Vacancy in germanium: effective correlation energy, and V⁺ after a light pulse

THE MODEL

A vacancy has a threefold t₂ level that holds n electrons: n = 0 for V⁺⁺, n = 1 for V⁺ and n = 2 for V⁰. The premises are:

• Two electrons share one orbital of the level, with opposite spins, and repel each other with energy U.
• Each electron couples linearly, with force F, to the tetragonal distortion Q along the axis of that orbital. The lattice has stiffness K against Q.
• Energies are counted from the valence band edge. One electron in the undistorted level has energy ε.

The energy at distortion Q is then

Eₙ(Q) = nε + U n(n − 1)/2 − nFQ + KQ²/2.

Setting dEₙ/dQ = −nF + KQ to zero gives Q = nF/K. Since K > 0, this is a minimum, and the relaxed energy is

Eₙ = nε + U n(n − 1)/2 − (1/2)n²F²/K.

Written by charge state:

E(++) = 0
E(+) = ε − (1/2)F²/K
E(0) = 2ε + U − 2(F²/K)

The effective correlation energy follows:

U_eff = E(++) + E(0) − 2E(+) = U − F²/K.

With electrons supplied at Fermi level μ, the quantity to compare is W = E − nμ. Two differences settle the order:

W(+) − W(++) = A − μ, with A = ε − (1/2)F²/K
W(0) − W(+) = B − μ, with B = ε + U − (3/2)F²/K

Here B − A = U_eff. Two cases follow.

• U_eff > 0: V⁺ is the ground state for A < μ < B, a window of width U_eff. Above B the ground state is V⁰, below A it is V⁺⁺.
• U_eff < 0, which means F²/K > U: the Fermi level cancels in [W(++) − W(+)] + [W(0) − W(+)] = U_eff. The mean of W(++) and W(0) therefore lies below W(+), so at least one of the two does. V⁺ is the ground state at no value of μ. A silicon vacancy that meets the premises with F²/K > U belongs to this case.

THE QUESTION

The germanium model has weak coupling. Its assumed parameters are ε = 0.1 eV, U = 0.25 eV, F = 1 eV/Å and K = 10 eV/Å². They give F²/K = 0.100 eV and U_eff = +0.150 eV. The sign would change at F = √(KU) = 1.58 eV/Å.

The levels are A = 0.0500 eV and B = 0.200 eV. The temperature is 300 K, and the band gap is 0.66 eV (compiled value at 300 K, Wing 2021). The Fermi level is set at half the gap, μ = 0.330 eV, which is above B.

A light pulse ends at t = 0 and leaves all vacancies, 10¹⁴ cm⁻³ of them, as V⁺. From then on the free holes have their equilibrium density for this μ. What is the density of V⁺ after 10 ns? For how long does the share of V⁺ exceed a detection limit of 5 %?

WRONG ATTEMPT (the answer below is false)

W1. Since μ > B, the ground state is V⁰.
W2. So V⁺ is not the ground state at this Fermi level.
W3. A charge state that is not the ground state cannot be observed, in equilibrium or out of it.
W4. So the density of V⁺ after 10 ns is 0, and the time above the detection limit is 0.

By the same reasoning, a vacancy with negative U_eff would not show V⁺ under any conditions.

THE SYMPTOM

The argument contains no time. It therefore gives 0 at t = 0 as well, where the pulse has left every vacancy as V⁺.

A second check switches off all exchange of carriers with the bands. The charge of each vacancy is then conserved, and every V⁺ stays V⁺. W4 still says 0.

THE FAULTY LINE

W1 and W2 are correct. The fault is W3. It turns an order of energies into a statement about populations at every instant.

At fixed charge, V⁺ sits in a minimum of its own energy curve, at Q = F/K with curvature K > 0. Relaxing the lattice does not turn it into V⁰. For that it has to take up an electron, and this happens at a finite rate.

THE MENDED DERIVATION

Further premises: after the pulse the model keeps V⁺ and V⁰, they exchange carriers with the valence band alone, and each charge state has statistical weight 1.

Step 1, loss of V⁺. V⁺ takes an electron from the valence band edge, becomes V⁰ and leaves a hole behind. This costs E(0) − E(+) = B. With no further barrier and an assumed prefactor ν = 10¹¹ s⁻¹, the rate is

r = ν exp(−B/k_BT).

Step 2, return to V⁺. V⁰ captures a hole at rate c. In equilibrium the populations obey N(+)/N(0) = exp[(B − μ)/k_BT], and detailed balance demands r N(+) = c N(0). Hence

c = ν exp(−μ/k_BT).

Step 3, the share f of vacancies in state V⁺. It obeys

df/dt = −r f + c(1 − f), with f(0) = 1.

The solution is

f(t) = f_eq + (1 − f_eq) exp(−λt), with λ = r + c and f_eq = c/λ.

At t = 0 this gives 1, as the pulse demands. Without carrier exchange, ν = 0, the equation gives df/dt = 0 and f stays 1. Both symptoms are gone.

Step 4, numbers.

r = 4.37 × 10⁷ s⁻¹
c = 2.86 × 10⁵ s⁻¹
1/λ = 22.8 ns
f_eq = 0.651 %
f(10 ns) = 64.7 %

The density of V⁺ after 10 ns is 6.47 × 10¹³ cm⁻³.

Step 5, time above the detection limit. Setting f(t) equal to the limit f_d, which is larger than f_eq, gives

t_d = (1/λ) ln[(1 − f_eq)/(f_d − f_eq)] = 71.2 ns.

The plot below shows the share f(t) of V⁺ on a logarithmic scale, with B = 0.200 eV, μ = 0.330 eV, T = 300 K and ν = 10¹¹ s⁻¹ held fixed. The share falls from its full value at t = 0, crosses the detection limit at t_d and levels off at f_eq, not at zero.

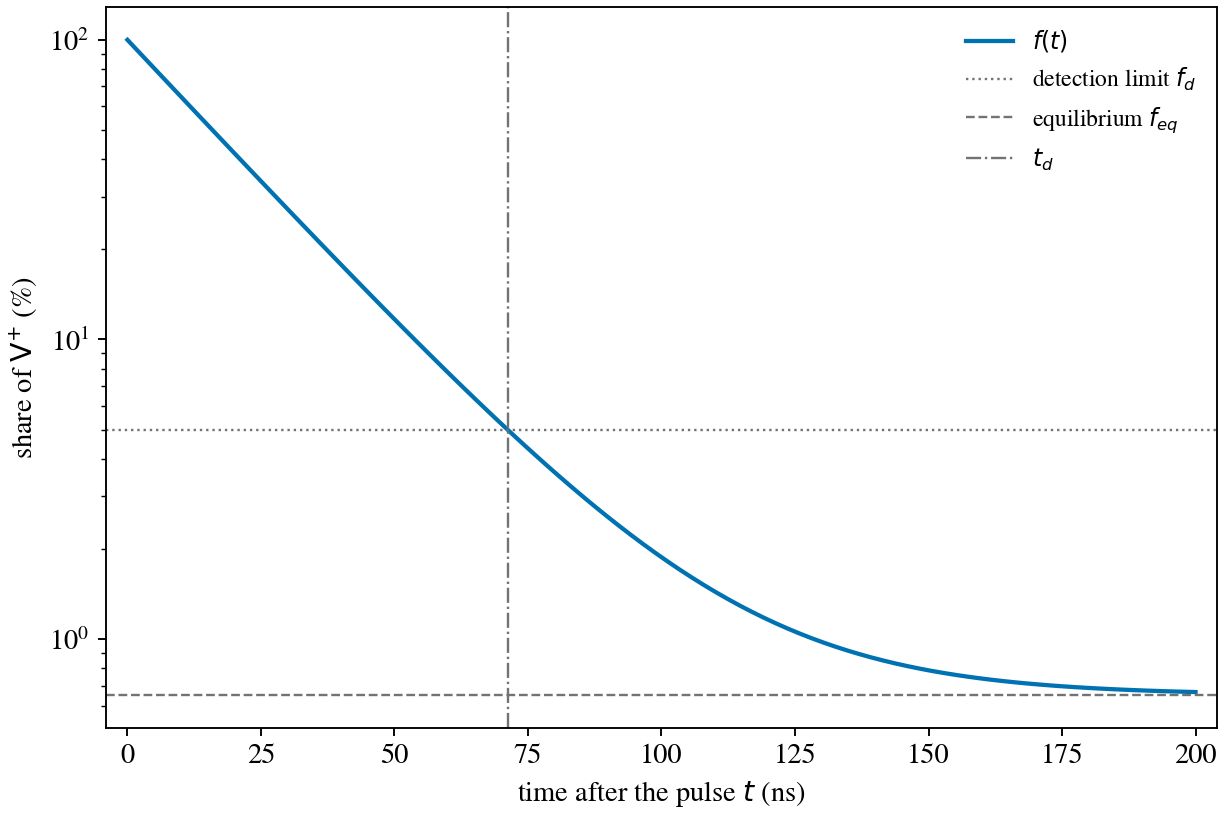

THE CASE OF NEGATIVE U_eff

The same repair works when F²/K > U. Let Γ be the total rate, constant and finite, at which V⁺ turns into the other two charge states. Gains from those states are not negative, so df/dt ≥ −Γf. Then f exp(Γt) does not decrease, and

f(t) ≥ f(0) exp(−Γt) > 0.

A negative U_eff removes V⁺ from the list of ground states. It does not remove V⁺ that has been prepared by a pulse. Whether that V⁺ can be detected depends on Γ, on the delay and on the detection limit.

SIZE OF THE ERROR

Density of V⁺ after 10 ns:
wrong 0, mended 6.47 × 10¹³ cm⁻³

Time above the detection limit:
wrong 0, mended 71.2 ns

The wrong attempt misses the whole V⁺ density, which is 64.7 % of all vacancies in the model. Its zero fails at long times too: f tends to f_eq, which leaves 6.51 × 10¹¹ cm⁻³ of V⁺ in equilibrium although V⁰ is the ground state. These figures belong to the model, since they rest on the assumed ε, U, F, K and ν.